# Why is $EK'+E'K-KK'=\pi/2$, and what does it say about interdigital electrodes?

## Question

I am calculating the capacitance of interdigital metal electrodes on a thick dielectric layer of a chip, as a function of the metallization ratio (finger width divided by pitch). Conformal mapping gives a ratio $K'/K$ of complete elliptic integrals. When I differentiate it to get the sensitivity to the finger width, I meet the combination $EK'+E'K-KK'$, which according to Legendre's relation equals $\pi/2$ whatever the modulus.

How does one prove this from the defining integrals? Why is $\eta_1\omega_3-\eta_3\omega_1=i\pi/2$, from the theory of Weierstrass functions, called the same relation? And at which metallization ratio is the relative change of capacitance for a given small width error smallest?

## Answer

$K$ and $K'$ solve the same second-order differential equation, and your combination is their Wronskian multiplied by the leading coefficient of that equation. Because the equation has the self-adjoint form $\frac{d}{dk}\left(P\,\frac{df}{dk}\right)=Qf$, this product is a constant, and the limit $k\to0$ fixes its value. The same Wronskian is the numerator of the derivative of $K'/K$, which is why it appears in your sensitivity.

### 1. Conventions

Let the modulus $k$ be real with $0<k<1$, and let $k'=\sqrt{1-k^2}$ be the complementary modulus. Write

$$\Delta=\sqrt{1-k^2\sin^2\theta},\qquad \Delta'=\sqrt{1-k'^2\sin^2\theta}.$$

The complete elliptic integrals of the first and second kind are

$$K=\int_0^{\pi/2}\frac{d\theta}{\Delta},\qquad E=\int_0^{\pi/2}\Delta\,d\theta ,$$

and $K'$, $E'$ are the same integrals with $\Delta'$ in place of $\Delta$. Throughout, **a prime marks the complementary quantity**, and derivatives are written out. The argument of $K$ and $E$ is the modulus $k$, not the parameter $m=k^2$.

On any closed subinterval of $0<k<1$ we have $\Delta\ge k'>0$ and $\Delta'\ge k>0$. The integrands and their derivatives with respect to $k$ are therefore continuous, and Leibniz's rule allows differentiation under the integral sign.

### 2. The first derivatives

Using $k^2\sin^2\theta=1-\Delta^2$, the derivatives of the two integrands are

$$\frac{\partial\Delta}{\partial k}=-\frac{k\sin^2\theta}{\Delta}=\frac1k\left(\Delta-\frac1\Delta\right),$$

$$\frac{\partial}{\partial k}\frac1\Delta=\frac{k\sin^2\theta}{\Delta^3}=\frac1k\left(\frac1{\Delta^3}-\frac1\Delta\right).$$

The first integrates at once to $(E-K)/k$. The second needs the integral of $\Delta^{-3}$, which follows from a total derivative:

$$\frac{\partial}{\partial\theta}\,\frac{k^2\sin\theta\cos\theta}{\Delta}=\frac{k^2\left(1-2\sin^2\theta+k^2\sin^4\theta\right)}{\Delta^3}=\Delta-\frac{k'^2}{\Delta^3}.$$

The last step holds because the numerator in the middle equals $\Delta^4-k'^2$. The function being differentiated vanishes at $\theta=0$ and at $\theta=\pi/2$, so integration gives

$$\int_0^{\pi/2}\frac{d\theta}{\Delta^3}=\frac{E}{k'^2}.$$

Hence

$$\frac{dE}{dk}=\frac{E-K}{k},\qquad \frac{dK}{dk}=\frac{E-k'^2K}{k\,k'^2}.\tag{1}$$

For the complementary integrals, write (1) with $k$ and $k'$ exchanged and multiply by $dk'/dk=-k/k'$:

$$\frac{dE'}{dk}=-\frac{k\,(E'-K')}{k'^2},\qquad \frac{dK'}{dk}=-\frac{E'-k^2K'}{k\,k'^2}.\tag{2}$$

### 3. One differential equation for both $K$ and $K'$

By (1), $kk'^2\,dK/dk=E-k'^2K$. Differentiate once more, using (1) again and $d(k'^2)/dk=-2k$:

$$\frac{d}{dk}\left(E-k'^2K\right)=\frac{E-K}{k}+2kK-\frac{E-k'^2K}{k}=kK.$$

By (2), $kk'^2\,dK'/dk=k^2K'-E'$, and in the same way

$$\frac{d}{dk}\left(k^2K'-E'\right)=2kK'-\frac{k\,(E'-k^2K')}{k'^2}+\frac{k\,(E'-K')}{k'^2}=kK'.$$

In each line the integral of the second kind cancels. Thus $f=K$ and $f=K'$ both satisfy

$$\frac{d}{dk}\left(k\,k'^2\,\frac{df}{dk}\right)=k\,f.\tag{3}$$

### 4. The weighted Wronskian is constant

Define

$$L(k)=k\,k'^2\left(K'\,\frac{dK}{dk}-K\,\frac{dK'}{dk}\right).\tag{4}$$

When $L$ is differentiated, the two terms containing the product of $dK/dk$ and $dK'/dk$ cancel. What remains is, by (3),

$$\frac{dL}{dk}=K'\frac{d}{dk}\left(kk'^2\frac{dK}{dk}\right)-K\frac{d}{dk}\left(kk'^2\frac{dK'}{dk}\right)=K'\,kK-K\,kK'=0.$$

So $L$ is constant on the interval $0<k<1$. To identify it, insert the first derivatives (1) and (2) into (4) and use $k^2+k'^2=1$:

$$L=K'\left(E-k'^2K\right)+K\left(E'-k^2K'\right)=EK'+E'K-KK'.$$

### 5. The value of the constant

A constant can be evaluated as a limit, and we take $k\to0$. Group the terms so that $K'$ multiplies a quantity that vanishes in this limit:

$$L=E'K-(K-E)\,K'.$$

**First term.** From $k'\le\Delta\le1$ we get $\pi/2\le K\le\pi/(2k')$, so $K\to\pi/2$. Since $\Delta'^2=\cos^2\theta+k^2\sin^2\theta$, we also have $\cos\theta\le\Delta'\le\cos\theta+k$. Integration gives $1\le E'\le1+\pi k/2$, so $E'\to1$. The first term therefore tends to $\pi/2$.

**Second term.** The definitions give

$$0\le K-E=k^2\int_0^{\pi/2}\frac{\sin^2\theta}{\Delta}\,d\theta\le k^2K,$$

and $\Delta'\ge k$ gives $K'\le\pi/(2k)$. Multiplying these bounds,

$$0\le(K-E)\,K'\le\frac{\pi k}{2}\,K\longrightarrow0.$$

The constant is therefore $\pi/2$, and we have **Legendre's relation**:

$$\boxed{\,EK'+E'K-KK'=\frac{\pi}{2}\,}\qquad(0<k<1).\tag{5}$$

The result extends to complex $m=k^2$. With principal square roots, $K$ and $E$ are analytic in $m$ off the ray $[1,\infty)$, and $K'$ and $E'$ are analytic off the ray $(-\infty,0]$. The plane with both rays removed is connected and contains the interval $0<m<1$, so the identity theorem carries (5) to all of it. At the end points $k=0$ and $k=1$ the relation is to be read as a limit.

### 6. The derivative of $K'/K$

By the quotient rule and (4),

$$\frac{d}{dk}\frac{K'}{K}=\frac{1}{K^2}\left(K\frac{dK'}{dk}-K'\frac{dK}{dk}\right)=-\frac{L}{k\,k'^2K^2}.$$

With $L=\pi/2$ this becomes

$$\boxed{\,\frac{d}{dk}\frac{K'}{K}=-\frac{\pi}{2\,k\,k'^2K^2}\,}\tag{6}$$

in which $E$ and $E'$ no longer appear.

The right side is negative, so $K'/K$ decreases strictly. Its range follows from the bound $\Delta'\le\cos\theta+k\le\pi/2-\theta+k$, which gives $K'\ge\ln[1+\pi/(2k)]$. Hence $K'/K\to\infty$ as $k\to0$. Exchanging $k$ and $k'$ inverts the ratio, so $K'/K\to0$ as $k\to1$. Every positive value of $K'/K$ thus belongs to a unique modulus between $0$ and $1$.

### 7. The Weierstrass form

Take a lattice with periods $2\omega_1$ and $2\omega_3$, labelled so that $\operatorname{Im}(\omega_3/\omega_1)>0$. We use these properties of the Weierstrass function $\zeta(z)$: it is odd, its singularities are simple poles of residue $1$ at the lattice points, and $\wp(z)=-d\zeta/dz$ has both periods. Define $\eta_1=\zeta(\omega_1)$ and $\eta_3=\zeta(\omega_3)$.

Because $\wp$ is periodic, $\zeta(z+2\omega_j)-\zeta(z)$ has zero derivative and is constant. Setting $z=-\omega_j$ and using oddness identifies the constant:

$$\zeta(z+2\omega_j)=\zeta(z)+2\eta_j,\qquad j=1,3.\tag{7}$$

Applying both shifts to the point $z_0=-\omega_1-\omega_3$ gives, in the same way, $\zeta(\omega_1+\omega_3)=\eta_1+\eta_3$.

**Any lattice.** Integrate $\zeta$ around the parallelogram with successive corners $z_0$, $z_0+2\omega_1$, $z_0+2\omega_1+2\omega_3$ and $z_0+2\omega_3$. The condition on $\omega_3/\omega_1$ makes this path counterclockwise, and it encloses one pole, at the origin. Pairing opposite sides, the residue theorem reads

$$2\pi i=\int_{z_0}^{z_0+2\omega_3}\left[\zeta(z+2\omega_1)-\zeta(z)\right]dz-\int_{z_0}^{z_0+2\omega_1}\left[\zeta(z+2\omega_3)-\zeta(z)\right]dz.$$

By (7) the integrands are the constants $2\eta_1$ and $2\eta_3$, so the right side is $4\eta_1\omega_3-4\eta_3\omega_1$. Therefore

$$\boxed{\,\eta_1\omega_3-\eta_3\omega_1=\frac{i\pi}{2}\,}\tag{8}$$

With the opposite labelling, $\operatorname{Im}(\omega_3/\omega_1)<0$, the path is clockwise and the right side changes sign.

**Rectangular lattice.** To see that (8) contains (5), let $\omega_1$ and $\omega_3/i$ be real and positive. We use two standard theorems on $\wp$. It satisfies

$$\left(\frac{d\wp}{dz}\right)^2=4(\wp-e_1)(\wp-e_2)(\wp-e_3),\tag{9}$$

where $e_1=\wp(\omega_1)$, $e_2=\wp(\omega_1+\omega_3)$ and $e_3=\wp(\omega_3)$. For a rectangular lattice it is also real and monotonic along each side of the rectangle with corners $0$, $\omega_1$, $\omega_1+\omega_3$, $\omega_3$, and $e_1>e_2>e_3$.

Stretching the lattice by a factor $\lambda$ divides each $\eta_j$ by $\lambda$ and each $e_j$ by $\lambda^2$, which leaves (8) unchanged. We may therefore choose the scale so that $e_1-e_3=1$, and define $k^2=e_2-e_3$. Then $k'^2=e_1-e_2$.

On the horizontal side from $\omega_3$ to $\omega_1+\omega_3$, put $\wp=e_3+k^2\sin^2\theta=e_1-\Delta^2$, with $\theta$ running from $0$ to $\pi/2$. The right side of (9) becomes $4k^4\sin^2\theta\cos^2\theta\,\Delta^2$, while $d\wp=2k^2\sin\theta\cos\theta\,d\theta$. Hence $dz=d\theta/\Delta$. Along this side $z$ increases by $\omega_1$ and $\zeta$ increases by $\eta_1$, so

$$\omega_1=K,\qquad \eta_1=-\int\wp\,dz=E-e_1K.$$

On the vertical side from $\omega_1$ to $\omega_1+\omega_3$, put $\wp=e_1-k'^2\sin^2\theta=e_3+\Delta'^2$. Now the right side of (9) is $-4k'^4\sin^2\theta\cos^2\theta\,\Delta'^2$. The path runs upward, so $dz=i\,d\theta/\Delta'$, and

$$\omega_3=iK',\qquad \eta_3=-\int\wp\,dz=-i\left(E'+e_3K'\right).$$

Combining the four expressions,

$$\eta_1\omega_3-\eta_3\omega_1=i\left[EK'+E'K-(e_1-e_3)KK'\right]=i\left(EK'+E'K-KK'\right).$$

For rectangular lattices, (8) and (5) are thus the same statement. Since the contour argument made no use of (3), it is also a second proof of (5).

### 8. The interdigital capacitance

**Model.** An infinite array of infinitely long, perfectly conducting fingers of zero thickness lies in the plane $y=0$. The fingers have width $w$ and centre-to-centre pitch $p$ along $x$, so the metallization ratio is $r=w/p$, with $0<r<1$. They are held alternately at the static potentials $+V/2$ and $-V/2$. The half-space $y>0$ is vacuum. The half-space $y<0$ is a homogeneous, isotropic, linear dielectric of relative permittivity $\varepsilon_r$, without free charge. The potential $\phi$ is bounded and has finite field energy per finger and per unit length.

**Reduction to one cell.** The array is symmetric about the centre line of each finger, so $\partial\phi/\partial x=0$ on the vertical planes through these lines. Solve Laplace's equation for $y>0$ with $\partial\phi/\partial y=0$ in the gaps, and reflect the solution evenly into the dielectric. The potential is then continuous, and the normal displacement vanishes on both sides of each gap. The interface conditions are met, and by the uniqueness theorem of electrostatics this is the solution. The two half-spaces contribute in parallel, in proportion to their permittivities.

**Mapping.** Put $x=0$ at the middle of a gap, write $z=x+iy$, and consider the cell $|x|<p/2$, $y>0$. The function

$$s=\frac1k\sin\frac{\pi z}{p},\qquad k=\cos\frac{\pi r}{2},\qquad k'=\sin\frac{\pi r}{2},\tag{10}$$

maps the cell onto the upper half of the $s$ plane. The finger edges $x=\pm(p-w)/2$ go to $s=\pm1$, and the finger centres $x=\pm p/2$ go to $s=\pm1/k$. The Schwarz–Christoffel map

$$u=\int_0^s\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}}$$

takes this half-plane to a rectangle whose corners are the images of those four points. The gap becomes the side $-K\le u\le K$, as the substitution $t=\sin\theta$ shows. Each half-finger becomes a side of length

$$\int_1^{1/k}\frac{dt}{\sqrt{(t^2-1)(1-k^2t^2)}}=K',$$

where the substitution is $t=\Delta'/k$.

A conformal map preserves Laplace's equation, these boundary conditions and the electric flux. In the rectangle the field is uniform, between plates of width $K'$ at $\operatorname{Re}u=\pm K$. Adding both half-spaces, the capacitance per gap and per unit finger length is

$$C=C_0\,\frac{K'}{K},\qquad C_0=\frac{\varepsilon_0(1+\varepsilon_r)}{2}.\tag{11}$$

**Sensitivity.** From (10), $dk/dr=-\pi k'/2$ and $2kk'=\sin\pi r$. Equation (6) and the chain rule give

$$\frac{dC}{dr}=\frac{\pi^2}{2}\,\frac{C_0}{K^2\sin\pi r},\qquad S\equiv\frac{1}{C}\frac{dC}{dr}=\frac{\pi^2}{2}\,\frac{1}{KK'\sin\pi r}.\tag{12}$$

The capacitance rises strictly with $r$. If all fingers widen by $\delta w$ at fixed pitch, then to first order $\delta C/C=S\,\delta w/p$. The permittivity has cancelled from $S$. Replacing $r$ by $1-r$ exchanges $k$ and $k'$, so

$$C(r)\,C(1-r)=C_0^2,\qquad S(r)=S(1-r).$$

**The least sensitive ratio.** Write $\sigma=\sin\pi r$. In the variable $r$, equation (3) reads

$$\frac{d}{dr}\left(\sigma\frac{df}{dr}\right)=\frac{\pi^2}{4}\,\sigma f.$$

Put $Y=\sqrt\sigma\,f$ to remove the first derivative. Since $d^2\sqrt\sigma/dr^2=-(\pi^2/4)(1+\sigma^{-2})\sqrt\sigma$, the result is

$$\frac{d^2Y}{dr^2}=-\frac{\pi^2}{4\sigma^2}\,Y.$$

Both $Y_1=\sqrt\sigma\,K$ and $Y_2=\sqrt\sigma\,K'$ are positive solutions, and for each of them

$$\frac{d^2\ln Y}{dr^2}=-\frac{\pi^2}{4\sigma^2}-\left(\frac1Y\frac{dY}{dr}\right)^2<0.$$

By (12), $\ln S=\ln(\pi^2/2)-\ln Y_1-\ln Y_2$, which is therefore strictly convex. A strictly convex function symmetric about $r=1/2$ has its unique minimum there. **Equal finger and gap widths minimize the relative sensitivity.** At that ratio $k=k'=1/\sqrt2$, so $C=C_0$ and $S=(\pi/K)^2/2$.

### 9. Numerical illustration

Take a model comb of metal lines with an assumed substrate permittivity $\varepsilon_r$ = 4, an assumed pitch of 1000 nm and an assumed width increase of 5 nm. Then $C_0$ = 22.1 pF/m. For five metallization ratios, the modulus (10) and the four integrals are:

| $r$ | $k$ | $K$ | $K'$ | $E$ | $E'$ | $EK'+E'K-KK'$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.9877 | 3.2553 | 1.5805 | 1.0338 | 1.5611 | 1.570796 |
| 0.3 | 0.8910 | 2.2435 | 1.6627 | 1.1826 | 1.4864 | 1.570796 |
| 0.5 | 0.7071 | 1.8541 | 1.8541 | 1.3506 | 1.3506 | 1.570796 |
| 0.7 | 0.4540 | 1.6627 | 2.2435 | 1.4864 | 1.1826 | 1.570796 |
| 0.9 | 0.1564 | 1.5805 | 3.2553 | 1.5611 | 1.0338 | 1.570796 |

The last column, formed from the unrounded integrals, is $\pi/2$ in each row. Equations (11) and (12) then give the capacitance and its sensitivity. The final column below is the finite change $C(r+\delta w/p)/C(r)-1$, calculated from (11) without any derivative.

| $r$ | $C$ (pF/m) | $S$ | $S\,\delta w/p$ (%) | finite change (%) |
|---|---|---|---|---|
| 0.1 | 10.7 | 3.10 | 1.55 | 1.54 |
| 0.3 | 16.4 | 1.64 | 0.818 | 0.818 |
| 0.5 | 22.1 | 1.44 | 0.718 | 0.720 |
| 0.7 | 29.9 | 1.64 | 0.818 | 0.824 |
| 0.9 | 45.6 | 3.10 | 1.55 | 1.59 |

In this model, widening the fingers by 5 nm raises the capacitance, to first order, by 0.718 % at $r=1/2$. At $r$ = 0.1 and at $r$ = 0.9 the first-order relative change is 2.16 times as large.

The metallization ratio $r$ is varied continuously in the plot, which compares the first-order change $S\,\delta w/p$ with the finite change from (11), at a fixed pitch of 1000 nm and a width increase of 5 nm. The first-order curve is symmetric about a shallow minimum at $r=1/2$: at $r$ = 0.3 and $r$ = 0.7 it is only 1.14 times its smallest value, but it rises steeply when either the fingers or the gaps become narrow. The finite change follows it closely, lying slightly below it for narrow fingers and slightly above it for narrow gaps.

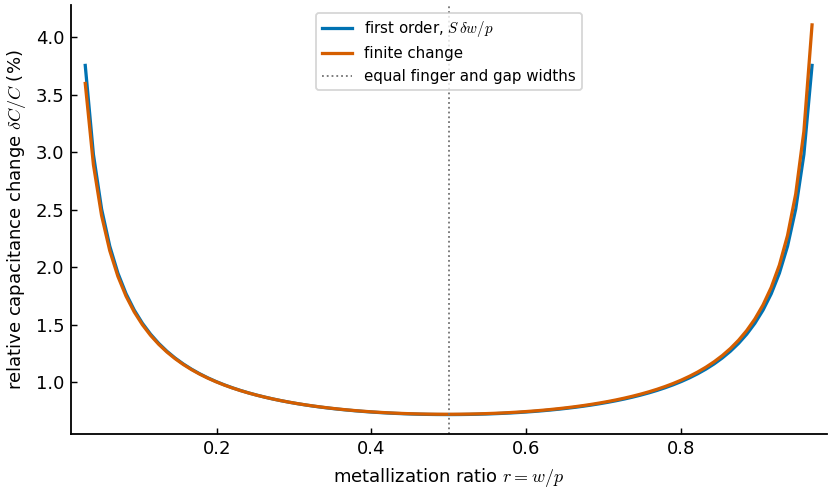

